A triple excitation lifts three electrons at once into empty orbitals. In fourth-order perturbation theory each triple lowers the energy by $|W|^2/\Delta$, where $W$ is its coupling to the double excitations and $\Delta$ its excitation energy in terms of orbital energies. Li$_2$ has four 1s electrons and only two valence electrons, so every triple must take at least one electron from 1s. Suppose you plan calculations at several nearby bond lengths and want about 80 % of the total triples energy $E_T$ for the least work. A full calculation at one bond length serves as the test. Which triples should you keep in the others?

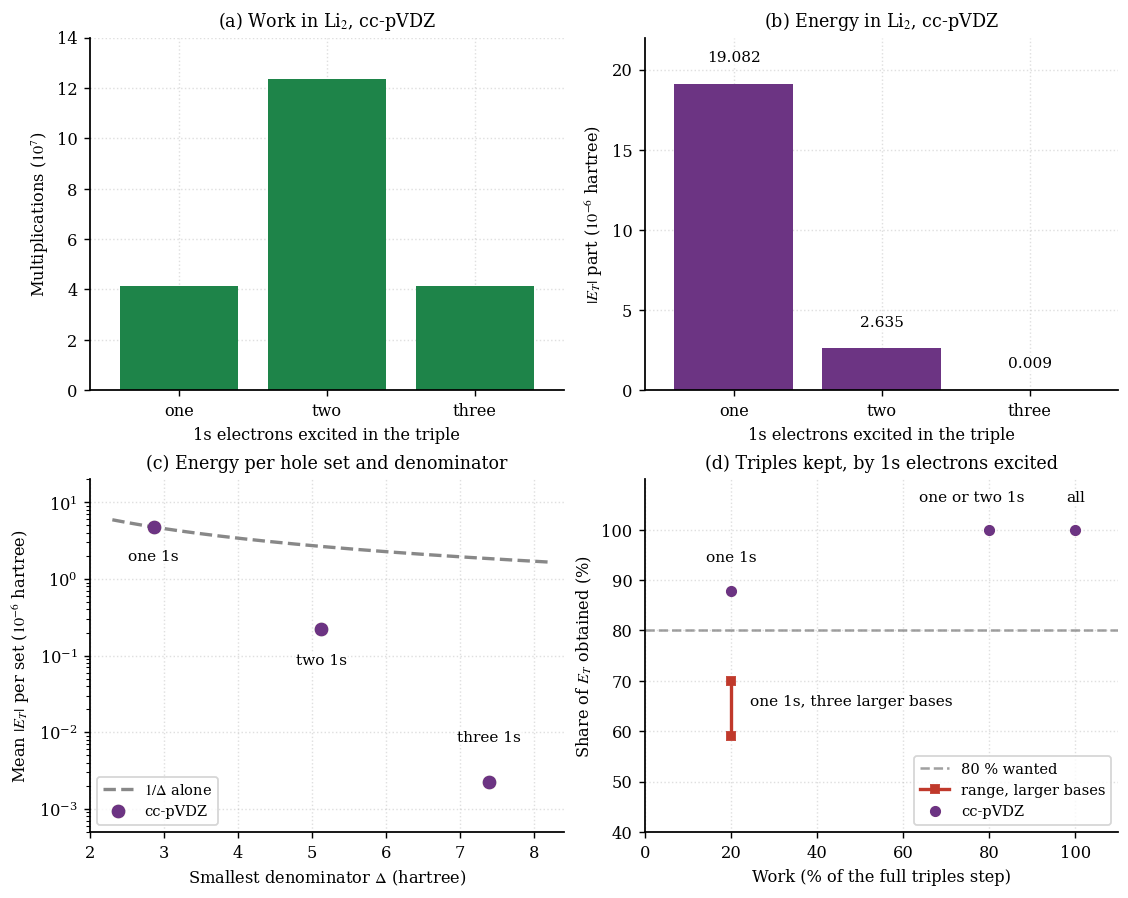

The work follows from counting. Choosing three of the six electrons gives 4, 12 or 4 sets with one, two or three 1s electrons, and each set costs the same: hence the bars in (a). Now compare the first two classes in (b). The first brings in about 7 times the energy of the second for a third of the work, so each multiplication spent there earns about 22 times as much.

Could $\Delta$ alone have predicted so large an advantage? In (c), the dashed curve, which lets only $\Delta$ change, falls by less than a factor of two between the first two points. The points fall far more steeply, so most of the drop comes through $|W|^2$. Orbital energies act there too: $W$ is built from double excitations, which tend to be weaker the more energy they cost. Judge a class by its computed energy, then, not by $\Delta$ alone.

To choose, take the leftmost purple point above the dashed line in (d): the one-1s triples, for a fifth of the full work.

That choice holds for the cc-pVDZ basis, which was not designed for correlating 1s electrons. In three larger bases (red) the same selection falls below the line, so there you must keep more triples. How many, only a full test in that basis can tell. Choose the basis first, then the triples.